# Finding a fault by changing the speed of light

A program computes the ground-state energy of a one-electron ion with a point nucleus of charge $Z$. It uses the NESC method, which folds the small component of the Dirac wavefunction into an equation for the large one. In this model the large component is a single fixed function, $e^{-Zr}$, and the energy is $E = L/M$. Here $L$ collects the energy terms and $M$ is the norm of both components together. A number $U$ sets the size of the small component relative to its low-speed form.

Two programming faults are considered: using $S$, the norm of the large component alone, in place of $M$, or fixing $U = 1$. The figure shows how far each fault lowers the energy, for two ions, when the speed of light is changed in the input.

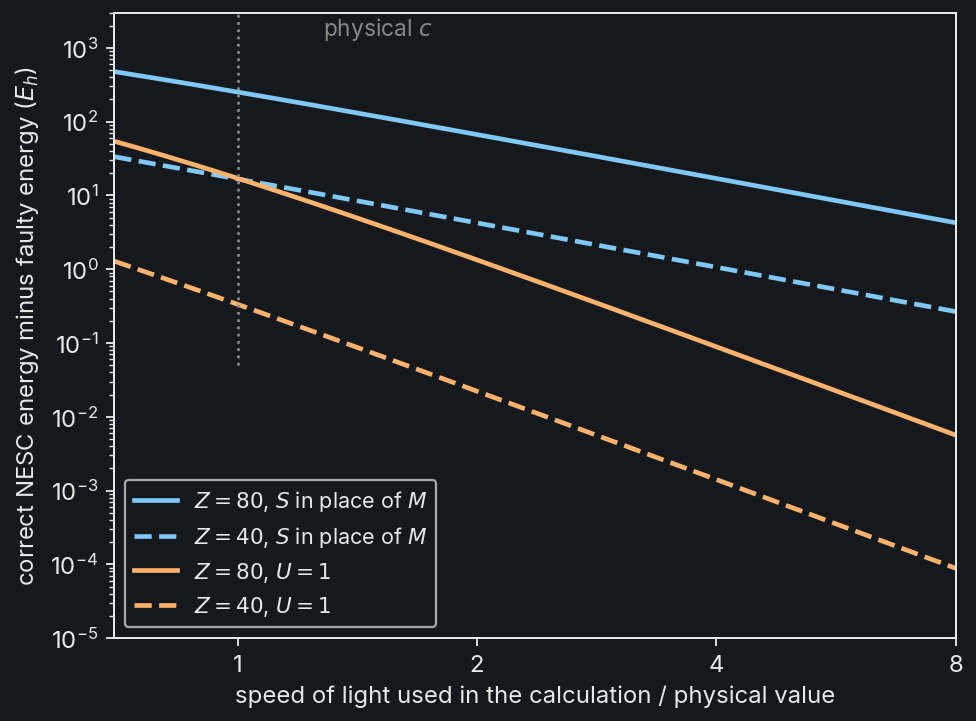

## Exercise

A test run at the physical speed of light was archived without its nuclear charge and without a note of the fault. Only the difference "correct minus faulty energy" survives. It fits two of the four curves equally well within reading accuracy.

The input is locked except for the speed of light, which can be set to 0.7, 2, 4 or 8 times its physical value. One more run is allowed, and it again returns only the difference.

1. Which two explanations are left, and what was the archived difference?
2. Choose the setting for the new run. Whichever explanation is true, the difference must be at least $0.05\ E_h$, so that it stands clear of numerical noise. The two predictions must also differ by at least a factor of 10. State a decision rule.
3. For the two remaining curves, find the power of $c$ that each follows between settings 4 and 8. Explain both powers.

## Solution

**1. The candidates.** Follow the dotted vertical line. Only two curves meet close to it: the dashed blue one ($Z=40$, $S$ in place of $M$) and the solid orange one ($Z=80$, $U=1$). Their common height is about $17\ E_h$. A lighter ion with one fault thus imitates a heavier ion with the other.

**2. The new run.** Compare these two curves at each permitted setting.

- **0.7:** the curves have changed order, but they are less than a factor of 2 apart.
- **2:** the readings are about 4 and $1.3\ E_h$, a factor of roughly 3. This is still too little.
- **4:** the readings are about 1.1 and $0.09\ E_h$. Their ratio is $1.1/0.09 \approx 12$, and both exceed the noise limit.
- **8:** the separation is largest here, but the solid orange curve has dropped below $10^{-2}\ E_h$, so that difference would be lost in the noise.

The run should use **four times the physical speed of light**. On a logarithmic scale, the midpoint between the predictions is $\sqrt{1.1 \times 0.09} \approx 0.3\ E_h$. A result well above this means $Z=40$ with the wrong norm; a result well below it means $Z=80$ with $U=1$. A result near $0.3\ E_h$ would fit neither and would point to a third cause.

**3. The powers.** From setting 4 to 8, $c$ doubles. The dashed blue curve falls from about 1.1 to 0.27, a factor of 4, so its error follows $c^{-2}$. The solid orange curve falls from about 0.09 to 0.006, a factor of 15 within reading accuracy. This is close to $2^4 = 16$, so its error follows $c^{-4}$.

The first power comes from the missing part of the norm. With $T$ the kinetic-energy integral of the function,

$$M = S + \frac{U^2 T}{2c^2}.$$

Omitting the last term makes an error proportional to $1/c^2$, and this passes directly into $E = L/M$. Since $L$ is negative, dividing by too small a norm makes the energy too low.

The second fault also begins with an error of order $1/c^2$, because the correct $U$ approaches 1 in that way. But the electron's energy is stationary with respect to $U$: a small error $\delta$ in $U$ changes the energy only by an amount proportional to $\delta^2$. Squaring $1/c^2$ gives $1/c^4$.

The stationary point is a *maximum*, since the electron state lies above the negative-energy state in this two-level problem. A wrong $U$ therefore lowers the energy, whereas a poor trial function in the Schrödinger ground-state problem can only raise it. That is why the orange curves, too, show a positive "correct minus faulty" difference.